# Ramp-driven bus lines: the heat in the ramp generator

A display-driver bus line is modelled as a uniform metal line with total resistance $R$ and total capacitance $C$ to ground. It is open at its far end and driven at its near end through a source resistance $R_s>0$. A ramp generator raises the voltage ahead of $R_s$ linearly from 0 to $V$ in a time $T$ and then holds it at $V$. The question is how much heat one rising transition costs the driver's supply.

**Conventions**

- $x$ is the position along the line as a fraction of its length, with $x=0$ at the driver.
- $v(x,t)$ is the line voltage, $i(x,t)$ the current towards the far end, and $v_g(t)$ the generator's output voltage.
- The line starts fully discharged. Heat is counted from the start of the ramp until the line has settled at $V$.
- The capacitance is linear, and the neighbouring lines stay at constant voltage.
- The generator is linear: a pass transistor connects a fixed rail at voltage $V$ to the output. Its control terminal takes no charge, and it draws no bias current.

**Model values.** The bus stands for an aluminium display-driver bus. Its line values are assumed: $R=$ 2000 Ω, $C=$ 100 pF and $R_s=$ 1000 Ω. The results are therefore those of the model and not properties of aluminium. The operating conditions are $V=$ 10 V and $T=$ 10000 ns, with 1000 lines that each make 40000 transitions per second. Rising and falling transitions alternate at even spacing.

## A wrong attempt

**The following argument is wrong and ends in a wrong answer.**

**Step 1.** During a slow ramp every point of the line rises at the rate $V/T$. The current at $x$ charges the part of the line beyond $x$:

$$i(x)=\frac{CV}{T}(1-x).$$

**Step 2.** The heat in the source resistance and the line over the time $T$ is

$$E_{\text{line}}\simeq T\left[R_s\,i(0)^2+\int_0^1 R\,i(x)^2\,dx\right]=\left(R_s+\frac{R}{3}\right)\frac{C^2V^2}{T}.$$

**Step 3.** The resistances $R_s$ and $R$ are the only places where heat arises, so the heat per transition is

$$E_{\text{heat}}=E_{\text{line}}.$$

**Wrong answer.** One transition costs 0.167 nJ of heat, and the whole bus dissipates 6.67 mW. Doubling $T$ would halve both figures.

## The symptom

Count the charge at the rail. The settled line holds the charge $CV$, and all of it came from the rail at the fixed voltage $V$. The rail therefore delivered

$$E_{\text{rail}}=V\cdot CV=CV^2,$$

which is 10 nJ in the model. The line stores $CV^2/2$, or 5 nJ. The other half has to appear as heat, yet the wrong answer accounts for 0.167 nJ of it. An amount of 4.83 nJ is missing.

The limit of a long ramp shows the same conflict. As $T\to\infty$ the claimed heat tends to zero, while both the energy from the rail and the stored energy are independent of $T$.

## The faulty line

The fault is in Step 3. The pass transistor carries the current $i(0,t)$ while the voltage $V-v_g(t)$ lies across it. It therefore turns the power $(V-v_g)\,i(0,t)$ into heat, and Step 3 leaves this out.

Steps 1 and 2 do give the leading term of the heat in $R_s$ and the line. The mended derivation proves this first and then adds the generator.

## The mended derivation

### Heat in the source resistance and the line

Ohm's law and charge conservation along the line read

$$i=-\frac1R\frac{\partial v}{\partial x},\qquad C\frac{\partial v}{\partial t}=-\frac{\partial i}{\partial x}.$$

Define the lag $u(x,t)=v_g(t)-v(x,t)$. It obeys

$$RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial x^2}+RC\,\dot v_g,$$

with $\partial u/\partial x=0$ at $x=1$ and $u=(R_s/R)\,\partial u/\partial x$ at $x=0$.

The power entering $R_s$ and the line is $v_g\,i(0,t)$, where $i(0,t)=C\int_0^1(\partial v/\partial t)\,dx$. Subtracting the growth rate of the stored energy leaves the heating power:

$$p=C\int_0^1(v_g-v)\frac{\partial v}{\partial t}\,dx
=C\int_0^1u\left(\dot v_g-\frac{\partial u}{\partial t}\right)dx .$$

Integrate over the whole transition. The term with $u\,\partial u/\partial t$ gives the change of $u^2/2$, which vanishes because $u=0$ before the ramp and after settling. Since $\dot v_g=V/T$ during the ramp and zero afterwards,

$$E_{\text{line}}=\frac{CV}{T}\int_0^T\bar u(t)\,dt,\qquad \bar u=\int_0^1u\,dx .$$

This includes the heat released after the ramp has ended.

The lag is now expanded in the functions $\cos[k_n(1-x)]$, which meet both end conditions if

$$k_n\tan k_n=\frac{R}{R_s},\qquad n=0,1,2,\dots$$

Here $k_n$ are the positive roots in ascending order. Each mode relaxes with the time constant $\tau_n=RC/k_n^2$, and a uniform lag has the weights

$$a_n=\frac{\left(\int_0^1\cos[k_n(1-x)]\,dx\right)^2}{\int_0^1\cos^2[k_n(1-x)]\,dx}
=\frac{2\sin^2k_n}{k_n(k_n+\sin k_n\cos k_n)}>0,\qquad \sum_n a_n=1 .$$

The sum equals 1 by Parseval's theorem for this complete orthogonal set. Starting from $u=0$, the mean lag during the ramp is

$$\bar u(t)=\frac VT\sum_n a_n\tau_n\left(1-e^{-t/\tau_n}\right).$$

The time integral then gives

$$E_{\text{line}}=CV^2\sum_n a_n\,g\!\left(\frac{T}{\tau_n}\right),\qquad g(y)=\frac{y-1+e^{-y}}{y^2}.$$

**Short ramp.** As $T\to0$, every $g$ tends to $1/2$, so $E_{\text{line}}\to CV^2/2$. This is the heat for a voltage step.

**Long ramp.** The sum $\sum_n a_n\tau_n$ follows from the steady lag. With $\partial u/\partial t=0$, the lag equation and its end conditions give

$$u(x)=\frac{CV}{T}\left[R_s+R\left(x-\frac{x^2}{2}\right)\right],\qquad
\bar u=\frac{CV}{T}\left(R_s+\frac R3\right).$$

Comparison with the modal form at late times yields $\sum_n a_n\tau_n=(R_s+R/3)C$. For $y>0$ the function $g$ satisfies

$$\frac1y\left(1-\frac1y\right)<g(y)<\frac1y .$$

Since $\tau_0$ is the longest time constant, the heat is enclosed by

$$\left(1-\frac{\tau_0}{T}\right)\left(R_s+\frac R3\right)\frac{C^2V^2}{T}<E_{\text{line}}<\left(R_s+\frac R3\right)\frac{C^2V^2}{T}.$$

For $T\gg\tau_0$ the leading term is thus the one found in Step 2. In the model $\tau_0/T$ is 0.0172, and the leading term exceeds the full value by less than this fraction of the leading term.

### Heat in the generator

The pass transistor adds

$$E_{\text{gen}}=\int_0^T(V-v_g)\,i(0,t)\,dt .$$

After the ramp $v_g=V$, so the transistor adds no further heat. The rail's energy divides into stored energy and the two heats:

$$CV^2=\frac{CV^2}{2}+E_{\text{line}}+E_{\text{gen}}.$$

This gives the mended answer:

$$\boxed{E_{\text{heat}}=E_{\text{line}}+E_{\text{gen}}=\frac{CV^2}{2}}$$

$$E_{\text{gen}}=\frac{CV^2}{2}-E_{\text{line}}\simeq\frac{CV^2}{2}-\left(R_s+\frac R3\right)\frac{C^2V^2}{T}\qquad(T\gg\tau_0).$$

The total contains neither $T$ nor $R$ nor $R_s$. With this generator, a slower ramp moves heat from the line into the driver and leaves the sum unchanged. A line metal of another resistivity, at the same $C$, also changes the division and not the sum.

The heat per rising transition is plotted against the ramp duration $T$, with $R=$ 2000 Ω, $R_s=$ 1000 Ω, $C=$ 100 pF and $V=$ 10 V held fixed. For ramps much shorter than $\tau_0=$ 172 ns nearly all of it arises in $R_s$ and the line, and for ramps much longer than $\tau_0$ nearly all of it arises in the generator. The total stays at 5 nJ throughout.

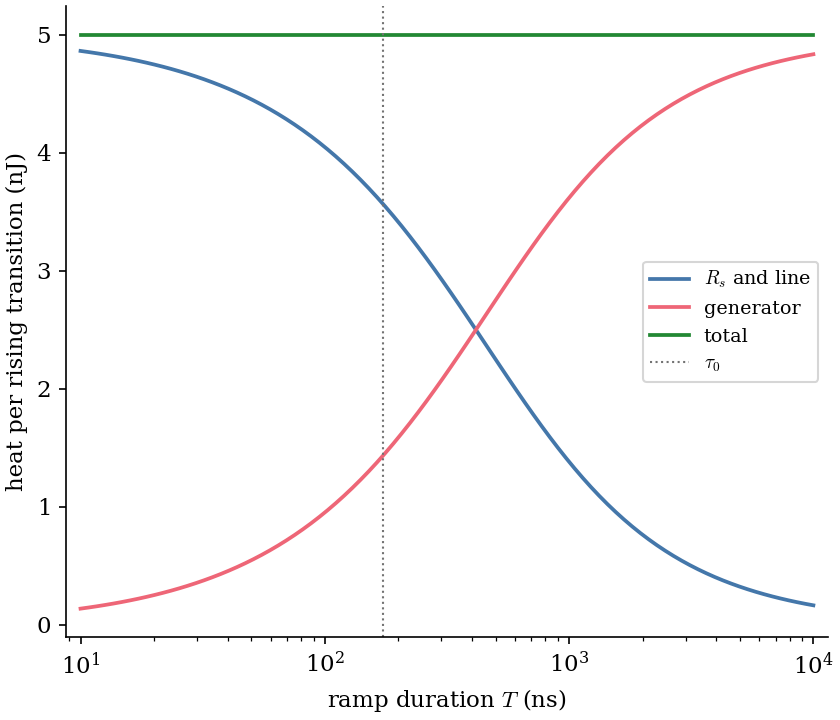

### The falling transition

Let a second pass transistor to ground lower $v_g$ linearly from $V$ to 0 in the same time $T$, starting from a settled line. The rail then delivers nothing, and the charge reaches ground at zero voltage. The stored energy $CV^2/2$ therefore becomes heat in full. By linearity the currents are those of the rising ramp with reversed sign, so $R_s$ and the line again take $E_{\text{line}}$. The transistor takes the rest.

## The size of the error

The table uses the leading term for $E_{\text{line}}$ and applies to a single transition.

| Ramp duration (ns) | $R_s$ and line (nJ) | Generator (nJ) | Total heat (nJ) |
|---|---|---|---|
| 10000 | 0.167 | 4.83 | 5 |
| 20000 | 0.0833 | 4.92 | 5 |
| 40000 | 0.0417 | 4.96 | 5 |

The wrong attempt reports the second column as the total. The true heat is larger by the factor

$$\frac{E_{\text{heat}}}{(R_s+R/3)C^2V^2/T}=\frac{T}{2(R_s+R/3)C},$$

which is 30 at the given $T$. The factor grows in proportion to $T$, so the error worsens as the ramp is slowed.

For the whole bus, the interval between the end of one ramp and the start of the next is 87.0 times $\tau_0$, and each transition is treated as settled. Rising and falling transitions each cost $CV^2/2$. The bus and its generators therefore dissipate 200 mW, where the wrong attempt gave 6.67 mW. The missing 193 mW heats the driver.

## What lowers the total

The generator's heat comes from the voltage between the rail and the output. Replace the single rail by $N$ ideal, lossless rails at the voltages $nV/N$ with $n=1,\dots,N$, connect the line to them in turn through $R_s$, and let it settle each time. Each step supplies the charge $CV/N$ at the voltage of its own rail, so

$$E_{\text{heat}}=\sum_{n=1}^{N}\frac{nV}{N}\,\frac{CV}{N}-\frac{CV^2}{2}=\frac{CV^2}{2N}.$$

With $N=$ 4 the model line costs 1.25 nJ per rising transition. The saving comes from drawing charge at a lower rail voltage.